# Critical trap density against thickness and area

An insulating film of thickness $d$ and area $A$ is divided into cubic cells of side $a$. It breaks down when traps fill one complete column of cells from electrode to electrode. For random filling in the dilute limit, the trap density at which a fraction $1-1/e$ of nominally identical films has failed is

$$
N_{\mathrm{bd}}=\frac{1}{a^{3}}\left(\frac{a^{2}}{A}\right)^{a/d}.
$$

At fixed $a$, this density falls when the film is made thinner and when it is made larger. The page derives the formula twice: first from the statistics of independent cells, then by counting the placements of a fixed number of traps. It then compares the premises and applies the formula to a large test capacitor.

## Model and conventions

- A column contains $n=d/a$ cells, and the film contains $K=A/a^2$ columns. Both are whole numbers, and $n\ge 2$ unless stated otherwise.
- A cell is filled if it holds at least one trap. A column is full if all its $n$ cells are filled.
- The film fails as soon as at least one column is full. Paths that step sideways between columns do not count as failures in this model.
- $\rho$ is the number of traps per unit volume of film. $S$ is the probability that no column is full, and $F=1-S$ is the failure probability.
- $N_{\mathrm{bd}}$ is the value of $\rho$ at which $S=1/e$, so that $F$ is 63.2 percent.
- The dilute limit is $K\to\infty$ at fixed $n$. The sign $\simeq$ means that the ratio of the two sides tends to 1 in this limit.
- $\ln$ is the natural logarithm.

In these symbols the claim is $N_{\mathrm{bd}}\,a^3\simeq K^{-1/n}$.

## Derivation 1: independent cells

**Filling one cell.** Let the traps be scattered independently and uniformly with mean density $\rho$, so that the number in a cell follows a Poisson distribution with mean $\rho a^3$ and different cells are independent. A cell is empty with probability $e^{-\rho a^3}$. It is therefore filled with probability

$$
p=1-e^{-\rho a^3}.
$$

**Filling one column.** The $n$ cells of a column are independent, so the column is full with probability $p^n$.

**Survival of the film.** Different columns share no cell, so they are independent too. The film survives if each of its $K$ columns has at least one empty cell:

$$
S=\left(1-p^n\right)^K .
$$

This expression decreases strictly as $\rho$ grows, because $p$ increases with $\rho$. Hence there is one density at which $S=1/e$.

**Solving for the filled fraction.** Setting $S=1/e$ and taking the logarithm gives $K\ln(1-p^n)=-1$. The critical filled fraction is

$$
p_*=\left(1-e^{-1/K}\right)^{1/n}.
$$

**Returning to the density.** Inverting the relation between $p$ and $\rho$ gives, for any whole $K$,

$$
N_{\mathrm{bd}}\,a^3=-\ln(1-p_*) .
$$

**Taking the dilute limit.** For large $K$,

$$
1-e^{-1/K}=\frac1K\left(1-\frac{1}{2K}+\dots\right),
\qquad
p_*=K^{-1/n}\left(1-\frac{1}{2nK}+\dots\right).
$$

Since $p_*\to0$, the logarithm can be expanded as $-\ln(1-p_*)=p_*+p_*^2/2+\dots$. For $n\ge2$ this gives

$$
N_{\mathrm{bd}}\,a^3=K^{-1/n}\left[1+\tfrac12K^{-1/n}+O\!\left(K^{-2/n}\right)\right].
$$

The bracket tends to 1. Inserting $K=A/a^2$ and $1/n=a/d$ yields

$$
N_{\mathrm{bd}}\simeq\frac{1}{a^3}\left(\frac{a^2}{A}\right)^{a/d}.
$$

The second term in the bracket also gives the leading relative correction, $\tfrac12K^{-1/n}$, for traps placed in this way.

## Derivation 2: counting placements of a fixed number of traps

**The ensemble.** Now put exactly $M$ traps into the film, at most one in each cell. There are $nK$ cells and hence $\binom{nK}{M}$ placements, all taken as equally likely. The filled fraction is $f=M/(nK)$. The film volume is $Ad=nKa^3$, so

$$
\rho a^3=\frac{M}{nK}=f .
$$

No statement about the independence of cells enters from here on.

**Counting sets of full columns.** Let $J$ be the number of full columns in a placement. Choose $k$ particular columns. If they are all full, they use $nk$ traps, and the other $M-nk$ traps can occupy any of the other $nK-nk$ cells. The probability of this is

$$
\frac{\binom{nK-nk}{M-nk}}{\binom{nK}{M}}
=\frac{(M)_{nk}}{(nK)_{nk}},
\qquad
(x)_r=x(x-1)\cdots(x-r+1).
$$

There are $\binom Kk$ ways to choose the columns. The mean number of sets of $k$ full columns is therefore

$$
B_k=\left\langle\binom Jk\right\rangle
=\binom Kk\frac{(M)_{nk}}{(nK)_{nk}} .
$$

**Bounding the survival probability.** For a whole number $J\ge1$,

$$
\sum_{k=0}^{m}(-1)^k\binom Jk=(-1)^m\binom{J-1}{m},
$$

which follows by repeated use of $\binom Jk=\binom{J-1}{k}+\binom{J-1}{k-1}$. For $J=0$ the sum is 1. Averaging over all placements, the cases with $J=0$ contribute $S$, and the remaining cases contribute a term with the sign of $(-1)^m$, or zero. Thus

$$
\sum_{k=0}^{2m+1}(-1)^kB_k\;\le\;S\;\le\;\sum_{k=0}^{2m}(-1)^kB_k .
$$

**A small case.** Take $K=4$, $n=3$ and $M=7$. At most two columns can be full, so the alternating sum ends at $k=2$. The number of surviving placements is

$$
\binom{12}{7}-4\binom94+6\binom61 ,
$$

which is 324 out of 792. A direct count gives the same number: a column that is not full contributes the polynomial $(1+z)^3-z^3$, in which the power of $z$ counts its traps, and the coefficient of $z^7$ in the fourth power of this polynomial counts the surviving placements.

**Taking the dilute limit.** Fix a positive number $\mu$ and let $M$ be the whole number nearest to $n\mu^{1/n}K^{1-1/n}$. For $n\ge2$, $M\to\infty$ as $K\to\infty$, so the relative effect of rounding vanishes and

$$
Kf^n\to\mu .
$$

At fixed $k$, the three factors of $B_k$ behave as

$$
\binom Kk\simeq\frac{K^k}{k!},\qquad
(M)_{nk}\simeq M^{nk},\qquad
(nK)_{nk}\simeq(nK)^{nk}.
$$

The last two relations hold because a fixed number of factors $1-j/M$ or $1-j/(nK)$ tends to 1. Consequently

$$
B_k\to\frac{\left(Kf^n\right)^k}{k!}\to\frac{\mu^k}{k!}.
$$

Insert these limits into the two bounds, first letting $K\to\infty$ at fixed $m$ and then letting $m\to\infty$. Both bounds approach the exponential series, so

$$
S\to\sum_{k=0}^{\infty}\frac{(-\mu)^k}{k!}=e^{-\mu}.
$$

**Finding the critical density.** Adding a trap cannot empty a full column, so $S$ does not increase with $M$. For any small positive $\varepsilon$, the limiting survival probability lies above $1/e$ at $\mu=1-\varepsilon$ and below it at $\mu=1+\varepsilon$. The crossing therefore converges to $\mu=1$. Because $M$ is a whole number, the critical density in a finite film is taken at the first $M$ for which $S\le1/e$.

With $\mu=1$, the condition $Kf^n\simeq1$ gives $f\simeq K^{-1/n}$. Since $\rho a^3=f$,

$$
N_{\mathrm{bd}}\simeq\frac{1}{a^3}K^{-1/n}
=\frac{1}{a^3}\left(\frac{a^2}{A}\right)^{a/d}.
$$

## What each route assumes

Both routes use the same geometry: a fixed grid of cubic cells, uniform thickness, whole numbers $n$ and $K$, and failure through a straight column. Both also give every cell the same chance of receiving a trap. They differ in the statistics.

| Question | Derivation 1 | Derivation 2 |
|---|---|---|
| Total number of traps | fluctuates, Poisson distributed | fixed at $M$ |
| Several traps in one cell | allowed | excluded |
| Different cells | independent | correlated through the fixed total |
| Density and filled fraction | $\rho a^3=-\ln(1-p)$ | $\rho a^3=f$ |
| Where the dilute limit enters | after solving for the density | in the survival probability |
| Range of $n$ in the dilute result | $n\ge1$ | $n\ge2$ |

**Correlation in the second route.** For $0<M<nK$, two chosen cells are both filled with probability

$$
\frac{M(M-1)}{nK(nK-1)}<f^2 ,
$$

because $(M-1)/(nK-1)<M/(nK)$. A filled cell thus makes another filled cell slightly less likely. The product $p^n$ from the first route cannot be carried over to a finite film with fixed $M$.

**The case of one cell per column.** For $n=1$ the first route gives $S=e^{-K\rho a^3}$, hence $N_{\mathrm{bd}}a^3=1/K$. In the second route a single trap already causes failure: $S=1$ for $M=0$ and $S=0$ for $M\ge1$. The exponential limit is then absent, which is why that route needs $n\ge2$.

**How the ensembles are connected.** In the first route the number of filled cells is binomially distributed. Once that number is known, all arrangements of the filled cells are equally likely. Averaging the fixed-number survival probability $S_M$ over the binomial distribution must therefore return the first route's result:

$$
\sum_{M=0}^{nK}\binom{nK}{M}p^M(1-p)^{nK-M}S_M=(1-p^n)^K .
$$

For two columns of two cells, $S_0=S_1=1$, $S_2=2/3$ and $S_3=S_4=0$. The left side becomes $(1-p)^4+4p(1-p)^3+4p^2(1-p)^2$, which equals $(1-p^2)^2$.

## Reading the formula

Taking the logarithm separates the two dependences:

$$
\ln\left(N_{\mathrm{bd}}a^3\right)=-\frac ad\ln\frac{A}{a^2}.
$$

Treat $d$ and $A$ as continuous variables in this formula, with $a$ fixed. Then

$$
\frac{\partial\ln N_{\mathrm{bd}}}{\partial d}
=\frac{a}{d^2}\ln\frac{A}{a^2}>0,
\qquad
\frac{\partial\ln N_{\mathrm{bd}}}{\partial\ln A}=-\frac ad<0
$$

for $A>a^2$. A thinner film needs fewer filled cells in a column, and a larger film offers more columns in which the rare complete filling can occur.

For two films of equal thickness and areas $A_1$ and $A_2$, the prefactor $a^{-3}$ cancels:

$$
\frac{N_{\mathrm{bd}}(A_2)}{N_{\mathrm{bd}}(A_1)}
=\left(\frac{A_1}{A_2}\right)^{a/d}.
$$

The dilute condition $K^{-1/n}\ll1$ can also be written as $n\ll\ln K$. At fixed area it therefore limits the thickness to which the formula applies.

## The large test capacitor

Consider a model oxide of thickness 5 nm on a capacitor of area 0.01 cm$^2$. The cell side is an assumed parameter, $a=$ 1 nm. The densities below are results of this model.

1. The number of cells per column is $n=$ 5.
2. The number of columns is $K=$ 1.00 × 10¹².
3. The critical filled fraction is $K^{-1/n}=$ 0.00398.
4. The critical density is $N_{\mathrm{bd}}=$ 3.98 × 10¹⁸ cm$^{-3}$.

The finite-$K$ formula of the first derivation gives a density larger by 0.20 percent. This agrees with the leading correction $\tfrac12K^{-1/n}$.

**How many traps this means.** The total is

$$
N_{\mathrm{bd}}Ad=nK^{1-1/n},
$$

or 1.99 × 10¹⁰ traps. For $n\ge2$ this total grows with area although the density falls.

**How many columns are nearly full.** In the first ensemble the mean number of columns with one empty cell is $nKp^{n-1}(1-p)$. At $p=K^{-1/n}$, where the mean number of full columns is $Kp^n=1$, it becomes

$$
\frac{n(1-p)}{p},
$$

which is 1250 for this capacitor.

**Other thicknesses and a smaller area.** The table keeps the same assumed $a$ and uses $d=na$. The second area is 1 × 10⁻⁸ cm$^2$.

| $n$ | $d$ (nm) | $N_{\mathrm{bd}}$ (cm$^{-3}$), large capacitor | $N_{\mathrm{bd}}$ (cm$^{-3}$), smaller area |
|---:|---:|---:|---:|
| 2 | 2 | 1.00 × 10¹⁵ | 1.00 × 10¹⁸ |
| 3 | 3 | 1.00 × 10¹⁷ | 1.00 × 10¹⁹ |
| 4 | 4 | 1.00 × 10¹⁸ | 3.16 × 10¹⁹ |
| 5 | 5 | 3.98 × 10¹⁸ | 6.31 × 10¹⁹ |

Each column of densities rises with thickness, and each row rises when the area is reduced. The leading correction $\tfrac12K^{-1/n}$ is largest for the thickest film on the smaller area, where it is 3.2 percent.

The critical density falls most steeply with area for the thinnest film. The curves show the dilute formula for $N_{\mathrm{bd}}$ against $A$ at thicknesses from 2 to 5 nm, with $a=$ 1 nm held fixed. On logarithmic axes each is a straight line of slope $-a/d$, so the lines spread apart as the area grows.

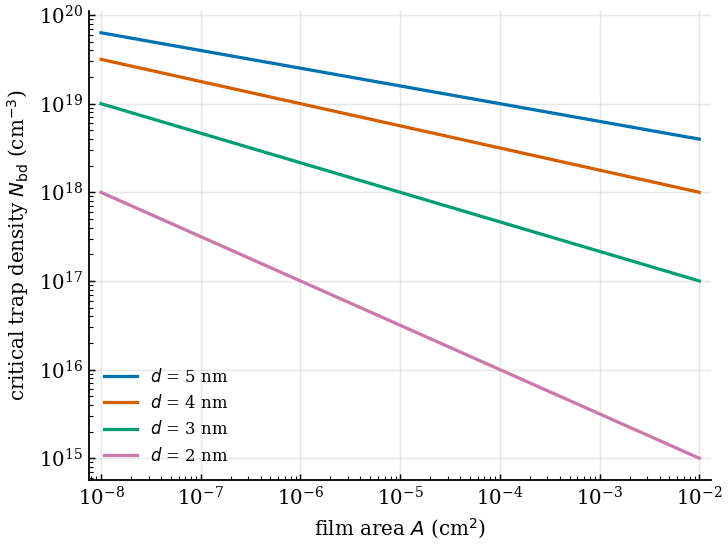

**Failure below the critical density.** Either derivation gives $S\simeq e^{-\mu}$ with $\mu=K(\rho a^3)^n$ held fixed. Using $N_{\mathrm{bd}}a^3\simeq K^{-1/n}$, this becomes

$$
F\simeq1-\exp\left[-\left(\frac{\rho}{N_{\mathrm{bd}}}\right)^{d/a}\right].
$$

This is a Weibull distribution in trap density with shape parameter $d/a$. At half the critical density, the model capacitor has a failure probability of 3.1 percent.